\section*{Alternating polarity and the vanishing atom--bond polarisability}

Change the Coulomb integral of one atom in a closed-shell even alternant. To first order, the $\pi$ charges respond with a sign fixed by the class of each atom, and no bond order between opposite classes responds at all. Both statements follow from the parity of the Green's function on the imaginary energy axis.

\subsection*{Premises and conventions}

\begin{itemize}
\item Hückel model: orthonormal atomic orbitals and a real symmetric $n\times n$ matrix $H$ with diagonal elements $\alpha_r$ and off-diagonal elements $\beta_{rs}$. Varying $\beta_{st}$ changes $H_{st}$ and $H_{ts}$ together.
\item Alternant: the atoms fall into two classes, starred and unstarred, and $\beta_{rs}=0$ within a class. In the unperturbed molecule all $\alpha_r$ are equal, and this common value $\alpha$ is the zero of energy.
\item Closed shell: $H$ has no zero eigenvalue, and $n$ electrons doubly occupy the $n/2$ lowest orbitals.
\item With normalised real orbitals $c_k$ of energy $\varepsilon_k$, the density matrix is $P=2\sum_{\rm occ}c_kc_k^{T}$. Charges are $q_r=P_{rr}$ (electron populations) and bond orders are $p_{st}=P_{st}$.
\item The atom--atom polarisability is $\pi_{rs}=\partial q_r/\partial\alpha_s$. If it is quoted in units of $1/\beta$ with $\beta<0$, every sign below is reversed.
\end{itemize}

Reversing the coefficients on one class turns an orbital of energy $\varepsilon$ into one of energy $-\varepsilon$, because $H$ couples opposite classes only. Hence $n$ is even, and the occupied orbitals are those with $\varepsilon_k<0$.

\subsection*{Step 1: density matrix from the Green's function}

Let $G(z)=(z-H)^{-1}$. For real $\varepsilon\neq0$,
\begin{equation}
\frac1\pi\int_{-\infty}^{\infty}\frac{dy}{iy-\varepsilon}
=-\frac1\pi\int_{-\infty}^{\infty}\frac{\varepsilon+iy}{y^2+\varepsilon^2}\,dy
=-\,\mathrm{sgn}\,\varepsilon ,
\end{equation}
where the integral is the limit of symmetric bounds, so that the odd part cancels. Adding 1 gives 2 for an occupied orbital and 0 for an empty one. The spectral expansion $G(iy)=\sum_k c_kc_k^{T}/(iy-\varepsilon_k)$ therefore yields
\begin{equation}
P=1+\frac1\pi\int_{-\infty}^{\infty}G(iy)\,dy .
\label{eq:P}
\end{equation}

\subsection*{Step 2: first-order response}

Replace $H$ by $H+\lambda V$ with $V$ real and symmetric, and call the new Green's function $G_\lambda$. Let $g$ be the smallest $|\varepsilon_k|$. By Weyl's inequality each eigenvalue moves by at most $|\lambda|\,\|V\|$. For $|\lambda|\,\|V\|\le g/2$ none reaches zero, the occupied orbitals remain those of negative energy, and \eqref{eq:P} holds for $G_\lambda$ too. The resolvent identity
\begin{equation}
G_\lambda-G=\lambda\,G_\lambda VG
\end{equation}
gives $(P_\lambda-P)/\lambda=\pi^{-1}\int G_\lambda VG\,dy$. The norm of this integrand is at most $\|V\|/(y^2+g^2/4)$, which is integrable, so dominated convergence allows the limit $\lambda\to0$ under the integral:
\begin{equation}
\frac{dP}{d\lambda}=\frac1\pi\int_{-\infty}^{\infty}G(iy)\,V\,G(iy)\,dy .
\label{eq:dP}
\end{equation}

For a change of $\alpha_s$, the only nonzero element of $V$ is $V_{ss}=1$. For a change of $\beta_{st}$, the nonzero elements are $V_{st}=V_{ts}=1$. Since $G$ is symmetric, \eqref{eq:dP} gives
\begin{align}
\pi_{rs}&=\frac1\pi\int_{-\infty}^{\infty}G_{rs}(iy)^2\,dy, \label{eq:pi}\\
\frac{\partial p_{st}}{\partial\alpha_r}&=\frac1\pi\int_{-\infty}^{\infty}G_{sr}(iy)\,G_{rt}(iy)\,dy
=\frac12\,\frac{\partial q_r}{\partial\beta_{st}} . \label{eq:ab}
\end{align}
The factor $\tfrac12$ arises because the two elements of $V$ contribute equally to $\partial q_r/\partial\beta_{st}$.

\subsection*{Step 3: parity of the Green's function}

Multiplying out, $(iy-H)\,[-(iy+H)]=y^2+H^2$. All these matrices commute, so
\begin{equation}
G(iy)=-(iy+H)\,R(y),\qquad R(y)=(y^2+H^2)^{-1}.
\label{eq:G}
\end{equation}
Two steps with $H$ lead back to the starting class. Thus $H^2$, and with it the real matrix $R$, has elements within a class only, while $HR$ has elements between opposite classes only. Consequently
\begin{equation}
G_{rs}(iy)=
\begin{cases}
-iy\,R_{rs}(y), & \text{same class: imaginary and odd in } y,\\
-(HR)_{rs}(y), & \text{opposite classes: real and even in } y.
\end{cases}
\label{eq:parity}
\end{equation}
In particular $G_{rr}$ is odd, so \eqref{eq:P} gives $q_r=1$ on every atom of the unperturbed molecule.

\subsection*{Step 4: the two results}

Inserting \eqref{eq:parity} into \eqref{eq:pi} gives
\begin{equation}
\pi_{rs}=
\begin{cases}
-\dfrac1\pi\displaystyle\int_{-\infty}^{\infty}y^2R_{rs}^2\,dy\;\le 0, & \text{same class},\\[2ex]
+\dfrac1\pi\displaystyle\int_{-\infty}^{\infty}(HR)_{rs}^2\,dy\;\ge 0, & \text{opposite classes}.
\end{cases}
\end{equation}
For $r=s$ the inequality is strict, because $R$ is positive definite and $R_{rr}>0$. Lowering $\alpha_s$ therefore raises $q_s$, raises or leaves unchanged the other charges of its class, and lowers or leaves unchanged those of the opposite class, all to first order.

Now let $st$ be a bond, so that $s$ and $t$ belong to opposite classes. Any atom $r$ shares its class with exactly one of them. In \eqref{eq:ab} one factor is then odd and the other even, the integrand is odd, and
\begin{equation}
\frac{\partial p_{st}}{\partial\alpha_r}=\frac12\,\frac{\partial q_r}{\partial\beta_{st}}=0
\qquad\text{for every atom } r \text{ and every bond } st .
\label{eq:zero}
\end{equation}

\subsection*{Illustration: hexatriene with a terminal N atom}

Number the chain from the nitrogen, $r=1$, to the far carbon, $r=6$. The model assumes one $\pi$ electron from each atom, equal resonance integrals $\beta<0$ for all five bonds, and $\alpha_{\rm N}=\alpha+h\beta$ with an assumed $h=0.5$. The unperturbed molecule is the chain with $h=0$.

Put $y=|\beta|w$ and define $F_0=1$, $F_1=w$, $F_m=wF_{m-1}+F_{m-2}$. The first column of $G$ is
\begin{equation}
|\beta|\,G_{r1}=-\,i^{\,r}\,\frac{F_{6-r}(w)}{F_6(w)} .
\end{equation}
To check it, write $g_r=|\beta|G_{r1}$. The equations to be solved are $iwg_1+g_2=1$ and $g_{r-1}+iwg_r+g_{r+1}=0$ for $r\ge2$, with $g_7=0$, and the recursion for $F_m$ satisfies each of them. Squaring and using \eqref{eq:pi},
\begin{equation}
|\beta|\,\pi_{r1}=(-1)^r\,\frac1\pi\int_{-\infty}^{\infty}\left[\frac{F_{6-r}(w)}{F_6(w)}\right]^2dw ,
\end{equation}
which shows the alternation explicitly. With $\delta\alpha_1=h\beta=-h|\beta|$, the first-order charge shift is $-h\,|\beta|\,\pi_{r1}$. The last column of the table comes from diagonalising the matrix with the full $h$ and filling its three lowest orbitals.

\begin{center}
\begin{tabular}{clccc}
$r$ & atom & $|\beta|\,\pi_{r1}$ & $q_r-1$, first order & $q_r-1$, diagonalised\\ \hline
1 & N & $-0.6845$ & $0.3422$ & $0.3230$\\
2 & C & $0.3737$ & $-0.1868$ & $-0.1742$\\
3 & C & $-0.0816$ & $0.0408$ & $0.0371$\\
4 & C & $0.2198$ & $-0.1099$ & $-0.1036$\\
5 & C & $-0.0140$ & $0.0070$ & $0.0063$\\
6 & C & $0.1867$ & $-0.0933$ & $-0.0886$
\end{tabular}
\end{center}

Electrons accumulate on the nitrogen and on atoms 3 and 5, and atoms 2, 4 and 6 lose them. Before rounding, each column sums to zero, since the number of electrons is fixed. By \eqref{eq:zero}, a small change of the C--N resonance integral would leave the first-order charges as they are.

The bond order $p_{12}$ of the C--N bond is $0.8711$ at $h=0$. Its first-order shift is zero, and diagonalisation gives a shift of $-0.0479$ at the full $h$ and $-0.0128$ at half that value. The ratio of the two shifts is $3.75$, closer to the 4 of a purely quadratic change than to the 2 of a linear one.

The charges $q_1$ and $q_2$ pass through $h=0$ with slopes of opposite sign, whereas the bond order $p_{12}$ between the same two atoms has a horizontal tangent there. The curves show the shifts from the values at $h=0$, obtained by diagonalisation with all five resonance integrals equal to $\beta$ and the Coulomb integrals of atoms 2 to 6 kept at $\alpha$. Negative $h$, which does not describe nitrogen, is included to show both sides of the unperturbed chain.

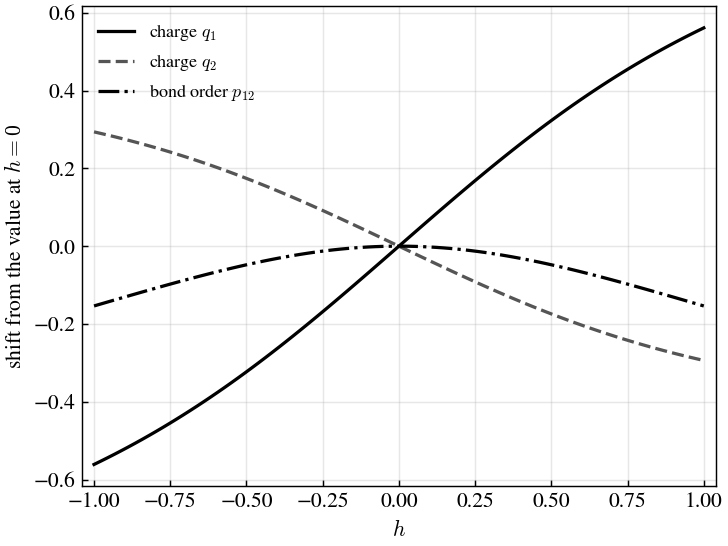

